\section*{Return current of orthogonal-polariser precession}

A uniformly magnetised free layer has volume $V$, magnetisation $M_s$, in-plane easy axis $x$ and normal $z$. A polariser with spin direction $\mathbf p=-\hat{\mathbf z}$ drives it. For $H_k\ll M_{\rm eff}$ and weak damping, precession out of the plane, once running, stops when the current is lowered to
\begin{equation}
I_r=\frac{4e\mu_0M_sV\alpha}{\pi\hbar\eta}\sqrt{H_kM_{\rm eff}} .
\label{eq:main}
\end{equation}
The comments below supply the steps behind this statement.

\paragraph{Comment 1: which equation of motion?}
With $\gamma_0>0$ and $\mathbf H=H_km_x\hat{\mathbf x}-M_{\rm eff}m_z\hat{\mathbf z}$,
\begin{equation}
\dot{\mathbf m}=-\gamma_0\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma_0a\,\mathbf m\times(\mathbf p\times\mathbf m),\qquad a=\frac{\hbar\eta I}{2e\mu_0M_sV}.
\end{equation}
Positive $I$ pulls $\mathbf m$ towards $\mathbf p$, and the efficiency $\eta$ is taken as independent of angle. Applied field, field-like torque and thermal noise are set to zero. With $u=\mathbf m\cdot\mathbf p=-m_z$ and azimuth $\varphi$ from the easy axis,
\begin{align}
\dot u&=-\gamma_0(1-u^2)(H_k\sin\varphi\cos\varphi-a)-\alpha(1-u^2)\dot\varphi,\\
\dot\varphi&=\gamma_0u(M_{\rm eff}+H_k\cos^2\varphi)+\frac{\alpha\dot u}{1-u^2}.
\end{align}

\paragraph{Comment 2: why does the starting current lack $\alpha$?}
At rest in the plane, $u=0$ and $\sin2\varphi=2a/H_k$. Linearising about this state gives a matrix with
\begin{equation}
\mathrm{tr}=-\frac{\alpha\gamma_0(A+B)}{1+\alpha^2},\quad
\det=\frac{\gamma_0^2AB}{1+\alpha^2},\quad
A=M_{\rm eff}+H_k\cos^2\varphi,\; B=H_k\cos2\varphi .
\end{equation}
The branch starting at $\varphi=0$ is therefore stable up to $\varphi=\pi/4$, where it ends. There $a=H_k/2$, so
\begin{equation}
I_s=\frac{e\mu_0M_sVH_k}{\hbar\eta}.
\end{equation}

\paragraph{Comment 3: what balances what?}
Let $\varepsilon=\tfrac12[M_{\rm eff}u^2+H_k(1-m_x^2)]$ be the energy divided by $\mu_0M_sV$. The equations of motion give
\begin{equation}
\dot\varepsilon=a(1-u^2)\dot\varphi-\frac{\alpha}{\gamma_0}\left[(1-u^2)\dot\varphi^2+\frac{\dot u^2}{1-u^2}\right].
\label{eq:power}
\end{equation}
To leading order in weak damping, both terms are integrated along an orbit of the undamped, undriven layer. Put $\kappa=H_k/M_{\rm eff}$. The running orbits are
\begin{equation}
u^2=\frac{w+\kappa\cos^2\varphi}{1+\kappa\cos^2\varphi},\qquad 0<w<1,
\end{equation}
and $w=0$ is the separatrix through the saddles at $\varphi=\pm\pi/2$. Setting gain equal to loss over half a turn gives
\begin{equation}
a(w)=\frac{\alpha M_{\rm eff}\sqrt{1+\kappa}}{\pi}\int_{-\pi/2}^{\pi/2}\left[u+\frac{\kappa^2\sin^2\varphi\cos^2\varphi}{(1+\kappa\cos^2\varphi)^2u}\right]d\varphi .
\label{eq:aw}
\end{equation}

\paragraph{Comment 4: why does precession end at the separatrix?}
The derivative of the integrand with respect to $w$ is
\begin{equation}
\frac{\partial u}{\partial w}\left[1-\frac{\kappa^2\sin^2\varphi\cos^2\varphi}{(1+\kappa\cos^2\varphi)^2u^2}\right].
\end{equation}
Since $u^2>\kappa\cos^2\varphi/(1+\kappa\cos^2\varphi)$ where $\cos\varphi\neq0$, the subtracted fraction is at most $\kappa\sin^2\varphi/(1+\kappa\cos^2\varphi)$. For $\kappa\le1$ this does not exceed one, so $a(w)$ rises with $w$. Lowering the current thus lowers $w$ until it reaches zero. Below that current the loss exceeds the gain on every running orbit, and $\mathbf m$ falls into a well. On a closed orbit within the well, $\varphi$ runs out and back through the same values of $u^2$. The polariser's net work is then zero, and damping brings $\mathbf m$ to rest.

\paragraph{Comment 5: where does $4/\pi$ come from?}
On the separatrix the two sides of the balance are
\begin{equation}
a\int_{-\pi/2}^{\pi/2}\frac{d\varphi}{1+\kappa\cos^2\varphi}=\frac{\pi a}{\sqrt{1+\kappa}},
\end{equation}
\begin{equation}
\alpha M_{\rm eff}\int_{-\pi/2}^{\pi/2}\frac{\sqrt\kappa\,(1+\kappa)\cos\varphi}{(1+\kappa\cos^2\varphi)^{3/2}}\,d\varphi=2\alpha\sqrt{H_kM_{\rm eff}} .
\end{equation}
Equating them and converting $a$ to current gives
\begin{equation}
I_r=\frac{4e\mu_0M_sV\alpha}{\pi\hbar\eta}\sqrt{H_k(M_{\rm eff}+H_k)},
\label{eq:full}
\end{equation}
which becomes (\ref{eq:main}) for $\kappa\to0$.

\paragraph{Comment 6: when is $I_r$ below $I_s$?}
The ratio is
\begin{equation}
\frac{I_r}{I_s}=\frac{4\alpha}{\pi}\sqrt{\frac{M_{\rm eff}+H_k}{H_k}} .
\end{equation}
Weak damping means $\alpha\ll\sqrt{H_k/M_{\rm eff}}$, which makes this ratio small for $H_k\ll M_{\rm eff}$: the response is hysteretic. Setting the ratio to one gives $\alpha\simeq(\pi/4)\sqrt{H_k/M_{\rm eff}}$. That value lies outside the limit used, so it does not locate the damping at which hysteresis disappears.

\paragraph{Question.}
Consider a model Co free layer with strong shape anisotropy. Its assumed parameters are $\mu_0M_s=1.8$ T, $\mu_0M_{\rm eff}=1.5$ T, $\mu_0H_k=0.025$ T, $\alpha=0.02$, $\eta=0.3$, area 6000 nm$^2$ and thickness 3 nm. How do $I_r$ and $I_s$ respond to each change below, made alone from this reference?
\begin{enumerate}
\item $\alpha$ is halved.
\item $H_k$ is doubled.
\item $M_{\rm eff}$ is halved by perpendicular anisotropy, at fixed $M_s$.
\item The thickness is doubled; the model takes $H_k$ proportional to thickness and keeps $M_s$, $M_{\rm eff}$, $\alpha$ and $\eta$ fixed.
\end{enumerate}

\paragraph{Answer by reasoning.}
\begin{enumerate}
\item The loss on the separatrix halves while the gain per unit current stays the same, so $I_r$ halves. The resting state has no motion to damp, so $I_s$ stays.
\item A higher saddle means faster motion along the separatrix. For small $\kappa$ the speed, and with it $I_r$, rises by $\sqrt2$. The static restoring torque doubles, and so does $I_s$.
\item A smaller $M_{\rm eff}$ slows the azimuthal motion, so $I_r$ falls by about $\sqrt2$. The resting state lies in the plane, where $M_{\rm eff}$ exerts no torque, so $I_s$ stays. The prefactor of $I_r$ contains $M_s$, which has not changed.
\item The volume contributes a factor 2 to both currents. The larger $H_k$ contributes a further $\sqrt2$ to $I_r$ and 2 to $I_s$. The totals are about $2\sqrt2$ and 4.
\end{enumerate}

\paragraph{Answer by calculation.}
Equation (\ref{eq:full}) and the expression for $I_s$ give these leading-order model values:
\begin{center}
\begin{tabular}{lcccc}
Change & $I_r$ (mA) & $I_s$ (mA) & $I_r/I_{r,\rm ref}$ & $I_r/I_s$\\ \hline
reference & 0.649 & 3.26 & 1 & 0.199\\
$\alpha$ halved & 0.325 & 3.26 & 0.500 & 0.0994\\
$H_k$ doubled & 0.926 & 6.53 & 1.43 & 0.142\\
$M_{\rm eff}$ halved & 0.463 & 3.26 & 0.713 & 0.142\\
thickness doubled & 1.85 & 13.1 & 2.85 & 0.142
\end{tabular}
\end{center}
The second factor exceeds $\sqrt2$ because $H_k$ also enters the sum $M_{\rm eff}+H_k$:
\begin{equation}
\frac{I_r(2H_k)}{I_r(H_k)}=\sqrt{2\,\frac{M_{\rm eff}+2H_k}{M_{\rm eff}+H_k}} .
\end{equation}
For the same reason, halving $M_{\rm eff}$ leaves a factor above $1/\sqrt2$. All four changes lower $I_r/I_s$, but by different routes: changes 1 and 3 lower the return current at a fixed starting current, while changes 2 and 4 raise both currents and the starting current by the larger factor.

$\mu_0H_k$ is varied in the plot of $I_s$ and $I_r$ from the same leading-order expressions, with $\mu_0M_{\rm eff}=1.5$ T and $\alpha=0.02$ except where one of them is halved, and all other parameters at their reference values. On the logarithmic axes $I_s$ climbs more steeply than $I_r$, so their ratio $I_r/I_s$ falls as $H_k$ grows. Halving $\alpha$ or $M_{\rm eff}$ lowers the $I_r$ curve, while the single $I_s$ curve holds for all these cases.

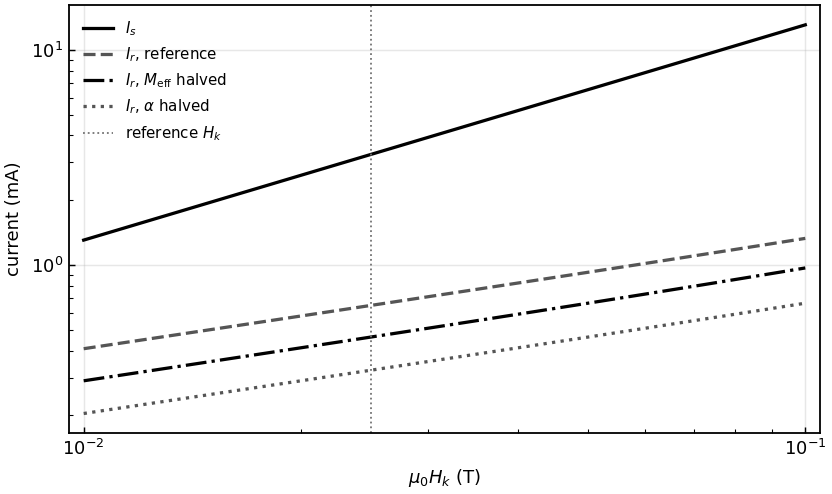

